# How do I derive the Sharp–Horton (Talman–Shadwick) equation and solve it for beryllium?

I want to make the Hartree–Fock energy expression stationary over determinants whose orbitals come from one local potential $v_s$. Each orbital feels its own exchange potential, so how does a single $v_x$ emerge? What happens to the terms that couple two occupied orbitals, and why should $v_x$ equal $\delta E_x/\delta n$?

My exercise has these data:

- Be atom, $Z$ = 4, configuration $1s^22s^2$, nonrelativistic, with a fixed point nucleus and spherical $v_s$.
- A hard wall at $R$ = 10 $a_0$.
- Nodes $r_k=a(e^{kh}-1)$, $k=1,\dots,N$, with $N$ = 29, $a$ = 0.02 $a_0$ and $r_{N+1}=R$.
- Starting potential $v_s=-Z/r+(Z-1)(1-e^{-r/d})/r$ in atomic units, with an assumed screening length $d$ = 0.7 $a_0$.
- Five passes of iteration, mixing in a fraction $\beta$ = 0.85 of the new potential between passes.

I need the total energy, the exchange energy, both orbital energies and $v_x(r)$, and a numerical check that $\delta E_x=\int v_x\,\delta n\,d^3r$.

## Answer

### Conventions

I use Hartree atomic units, with lengths in $a_0$ and energies in $E_h$. The indices $i,j$ run over the occupied spatial orbitals, $1=1s$ and $2=2s$, which obey

$$\left(-\tfrac12\nabla^2+v_s\right)\phi_i=\varepsilon_i\phi_i,\qquad n=2\sum_i|\phi_i|^2 .$$

With $v_{\rm ext}=-Z/r$ and the Hartree potential $v_H$ of the density $n$, the energy is

$$E=2\sum_i\langle\phi_i|-\tfrac12\nabla^2+v_{\rm ext}|\phi_i\rangle+\tfrac12\int n\,v_H\,d^3r+E_x,\qquad E_x=-\sum_i\langle\phi_i|\hat K|\phi_i\rangle, \tag{1}$$

where the Hermitian exchange operator is

$$(\hat K\phi)(\mathbf r)=\sum_j\phi_j(\mathbf r)\int\frac{\phi_j^*(\mathbf r')\phi(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'.$$

A derivative with respect to $\phi_i$ refers to one spin, with $\phi_i^*$ and the other spin held fixed. The orbital exchange potentials are then defined by

$$u_{xi}=\frac1{\phi_i^*}\frac{\delta E_x}{\delta\phi_i}=-\frac{(\hat K\phi_i)^*}{\phi_i^*}.$$

### The integral equation

Write $w=v_s-v_{\rm ext}-v_H$. Differentiating (1) and eliminating the kinetic term with the orbital equation gives

$$\frac{\delta E}{\delta\phi_i}=\phi_i^*\,(\varepsilon_i-w+u_{xi}).$$

The orbitals cannot vary independently, because they all follow $v_s$. A spherical change $\delta v_s$ couples $s$ states to $s$ states, whose levels inside the wall are discrete and nondegenerate. First-order perturbation theory gives

$$\delta\phi_i(\mathbf r')=\int G_i(\mathbf r',\mathbf r)\,\phi_i(\mathbf r)\,\delta v_s(\mathbf r)\,d^3r,\qquad G_i(\mathbf r',\mathbf r)=\sum_{\mu\ne i}\frac{\phi_\mu(\mathbf r')\phi_\mu^*(\mathbf r)}{\varepsilon_i-\varepsilon_\mu}, \tag{2}$$

with $\mu$ running over occupied and empty $s$ states. Orthogonality gives $\int\phi_i^*(\mathbf r')G_i(\mathbf r',\mathbf r)\,d^3r'=0$, so the $\varepsilon_i$ term drops out of the chain rule. Counting both spins,

$$\frac{\delta E}{\delta v_s(\mathbf r)}=-2\sum_i\int\phi_i^*(\mathbf r')\,[w(\mathbf r')-u_{xi}(\mathbf r')]\,G_i(\mathbf r',\mathbf r)\,\phi_i(\mathbf r)\,d^3r'+\text{c.c.} \tag{3}$$

This vanishes when $w$ equals a solution $v_x$ of

$$\boxed{\sum_i\int\phi_i^*(\mathbf r')\,[v_x(\mathbf r')-u_{xi}(\mathbf r')]\,G_i(\mathbf r',\mathbf r)\,\phi_i(\mathbf r)\,d^3r'+\text{c.c.}=0} \tag{4}$$

This is the Sharp–Horton, or Talman–Shadwick, equation. For given orbitals it is linear in $v_x$, and $E$ is stationary when $v_s=v_{\rm ext}+v_H+v_x$.

By the same orthogonality, a constant added to $v_x$ leaves (4) unchanged. I fix it by the convention $\langle\phi_2|v_x-u_{x2}|\phi_2\rangle=0$.

### The occupied–occupied terms cancel

Inserting the sum for $G_i$ turns (4) into

$$\sum_i\sum_{\mu\ne i}\frac{M_{i\mu}\,\phi_\mu^*(\mathbf r)\phi_i(\mathbf r)}{\varepsilon_i-\varepsilon_\mu}+\text{c.c.}=0,\qquad M_{i\mu}=\langle\phi_i|v_x+\hat K|\phi_\mu\rangle .$$

Since $M_{21}^*=M_{12}$, the complex conjugate of the $(2,1)$ term has the same numerator as the $(1,2)$ term and the opposite denominator. The two cancel, separately for $v_x$ and for $\hat K$. The sum over $\mu$ may therefore be restricted to empty states.

### The solution is the exchange potential

The first-order changes of the density and of the exchange energy are

$$\delta n=2\sum_i\phi_i^*\,\delta\phi_i+\text{c.c.},\qquad \delta E_x=2\sum_i\int\phi_i^*\,u_{xi}\,\delta\phi_i\,d^3r+\text{c.c.}$$

Multiply (4) by $2\,\delta v_s(\mathbf r)$, integrate over $\mathbf r$ and use (2). The result is

$$\delta E_x=\int v_x\,\delta n\,d^3r \tag{5}$$

for every density change produced by a spherical $\delta v_s$. On these densities, (5) is the definition of $v_x=\delta E_x/\delta n$, up to the constant left free by $\int\delta n\,d^3r=0$.

### The equation on the grid

Put $x=\ln(1+r/a)$ and $J=dr/dx=r+a$. The step in $x$ is $h=\ln(1+R/a)/(N+1)$ = 0.2072. For the radial function $P=\sqrt{4\pi}\,r\phi=\sqrt J\,f(x)$,

$$\frac{d^2P}{dr^2}=J^{-3/2}\left(\frac{d^2f}{dx^2}-\frac f4\right).$$

Expand $f$ in the functions $\sin q_mx$, with $q_m=m\pi/[(N+1)h]$ and $m=1,\dots,N$, which vanish at both ends. Store each orbital as a real unit vector $p_i$ with components $\sqrt{hJ_k}\,P_i(r_k)$. The vectors are eigenvectors of $H=T+\operatorname{diag}v_s(r_k)$, where

$$T_{kl}=\frac1{(N+1)J_kJ_l}\sum_{m=1}^N\left(q_m^2+\tfrac14\right)\sin(q_mkh)\sin(q_mlh).$$

For $s$ orbitals the Coulomb kernel reduces to its angular average $1/r_>$, where $r_>$ is the larger of $r$ and $r'$. The inverse of $-d^2/dr^2$ with zeros at $0$ and $R$ has the kernel $rr'(1/r_>-1/R)$. The Coulomb matrix is therefore taken as

$$C_{kl}=\frac{[(2T)^{-1}]_{kl}}{h\,r_kr_l\sqrt{J_kJ_l}}+\frac1R .$$

With $D_i=\operatorname{diag}p_i$, the node populations, Hartree potential and exchange matrix are

$$\mathbf n=2\sum_iD_ip_i,\qquad \mathbf v_H=C\mathbf n,\qquad K=\sum_jD_jCD_j .$$

Expansion in the eigenvectors of $H$ shows that the Green function in (2) is

$$G_i=p_ip_i^{\mathsf T}/\lambda-\left(H-\varepsilon_i+\lambda\,p_ip_i^{\mathsf T}\right)^{-1}$$

for any nonzero energy $\lambda$; I take $\lambda=1\,E_h$. Equation (4) becomes

$$X\mathbf v_x=\mathbf y,\qquad X=\sum_iD_iG_iD_i,\qquad \mathbf y=-\sum_iD_iG_iKp_i . \tag{6}$$

Here $X$ is in $E_h^{-1}$ and $\mathbf y$ is dimensionless, so $\mathbf v_x$ is in $E_h$. The first-order changes read $\delta\mathbf n=4X\,\delta\mathbf v_s$ and $\delta E_x=4\,\mathbf y^{\mathsf T}\delta\mathbf v_s$.

To impose the convention for the constant, set $\mathbf g=D_2p_2$ and solve

$$\left(X-\mathbf g\mathbf g^{\mathsf T}/\lambda\right)\mathbf v_x=\mathbf y+\mathbf g\,(p_2^{\mathsf T}Kp_2)/\lambda . \tag{7}$$

The columns of $X$ and the entries of $\mathbf y$ sum to zero, while the entries of $\mathbf g$ sum to one. Adding the rows of (7) thus gives $\mathbf g^{\mathsf T}\mathbf v_x=-p_2^{\mathsf T}Kp_2$, which is the convention, and (7) then reduces to (6).

### Numbers for Be

Each pass diagonalises $H$, solves (7) and forms the residual

$$\boldsymbol\Delta=\mathbf v_{\rm ext}+\mathbf v_H+\mathbf v_x-\mathbf v_s .$$

The next pass uses $\mathbf v_s+\beta\boldsymbol\Delta$. By (3) and (6), the energy gradient is $4X\boldsymbol\Delta$. I measure the residual by its root mean square over the four electrons, $\Delta_{\rm rms}=(\sum_kn_k\Delta_k^2/4)^{1/2}$. All values below are for the stated grid and wall.

| Pass | $E$ ($E_h$) | $\Delta_{\rm rms}$ ($E_h$) |
|---|---|---|
| 1 | -14.5442 | 0.54 |
| 2 | -14.5696 | 0.041 |
| 3 | -14.5698 | 0.0031 |
| 4 | -14.5698 | 6.5 × 10⁻⁴ |
| 5 | -14.5698 | 4.1 × 10⁻⁵ |

In pass 5 the kinetic energy is 14.567 $E_h$, the nuclear attraction -33.628 $E_h$ and the Hartree energy 7.157 $E_h$. The requested energies are:

- Total energy: $E$ = **-14.570** $E_h$.
- Exchange energy: $E_x$ = **-2.666** $E_h$.
- Orbital energies: $\varepsilon_{1s}$ = **-4.124** $E_h$ and $\varepsilon_{2s}$ = **-0.309** $E_h$.

The exchange potential at selected nodes is:

| $k$ | $r_k$ ($a_0$) | $v_x$ ($E_h$) | $r_kv_x$ ($E_ha_0$) |
|---|---|---|---|
| 9 | 0.109 | −2.84 | −0.310 |
| 13 | 0.276 | −2.07 | −0.572 |
| 16 | 0.531 | −1.18 | −0.627 |
| 19 | 1.01 | −0.322 | −0.324 |
| 22 | 1.89 | −0.404 | −0.764 |
| 25 | 3.54 | −0.273 | −0.964 |
| 27 | 5.36 | −0.186 | −0.997 |

The $1s$ average of $v_x-u_{x1}$ is $M_{11}$ = 0.606 $E_h$, while $M_{22}=0$ by convention. A constant shifts both averages equally, so no choice of it makes $v_x$ equal to both orbital potentials. What vanishes is the weighted sum (4).

The plot below shows $-v_x$ from pass 5 at the nodes between $r$ = 0.065 $a_0$ and 6.6 $a_0$, together with $1/r$, on logarithmic axes and with the constant fixed by $M_{22}=0$. Toward the nucleus $-v_x$ stays far below $1/r$, while at the outer nodes it approaches that line. The dip near $r$ = 1 $a_0$ is a local maximum of $v_x$ between the $1s$ and $2s$ shells.

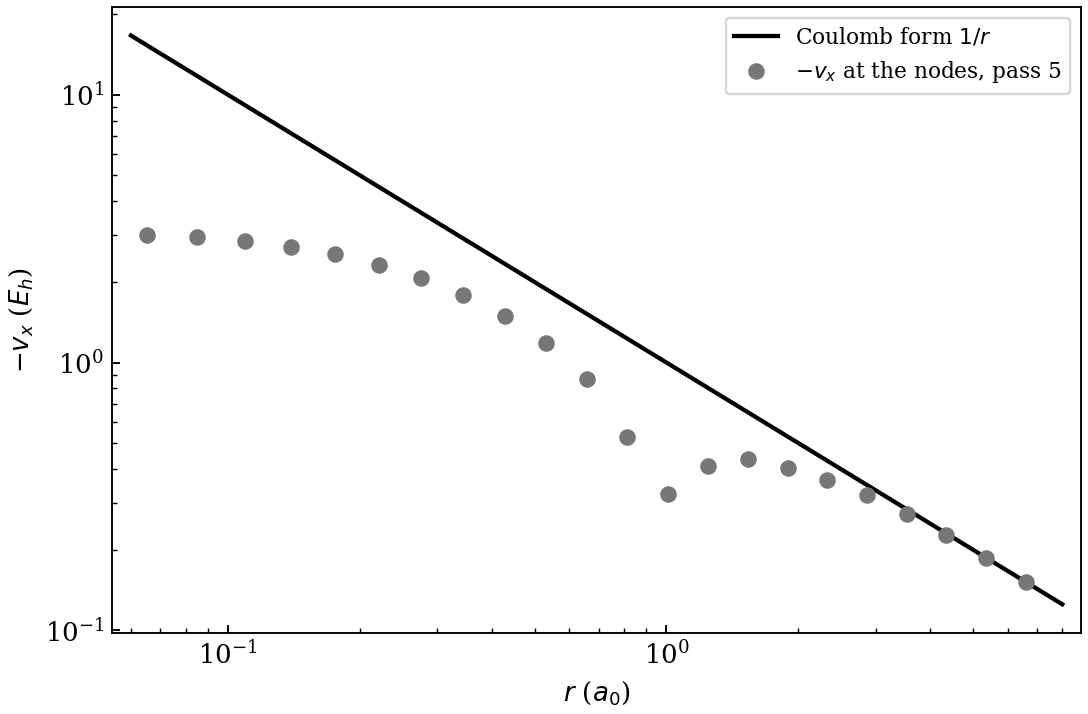

### Checking the functional derivative

Add $\eta\,e^{-r/a_0}$ to the potential of pass 5 and diagonalise at $\eta$ = ±0.001 $E_h$. The dimensionless slope $dE_x/d\eta$ can be found in three ways:

| Route | $dE_x/d\eta$ |
|---|---|
| Central difference of $E_x$ from (1) | 0.1597 |
| $\mathbf v_x^{\mathsf T}\,d\mathbf n/d\eta$, with $d\mathbf n/d\eta$ by central difference | 0.1597 |
| $4\,\mathbf y^{\mathsf T}d\mathbf v_s/d\eta$, with $G_i$ restricted to empty states | 0.1597 |

The agreement of the first two rows confirms (5) for this perturbation, and the third confirms the cancellation of the $1s$–$2s$ terms. The slope of the total energy is $dE/d\eta$ = −7.8 × 10⁻⁶, less than one hundredth of the exchange slope in magnitude: the change in $E_x$ is balanced by the kinetic, nuclear and Hartree terms, as stationarity requires.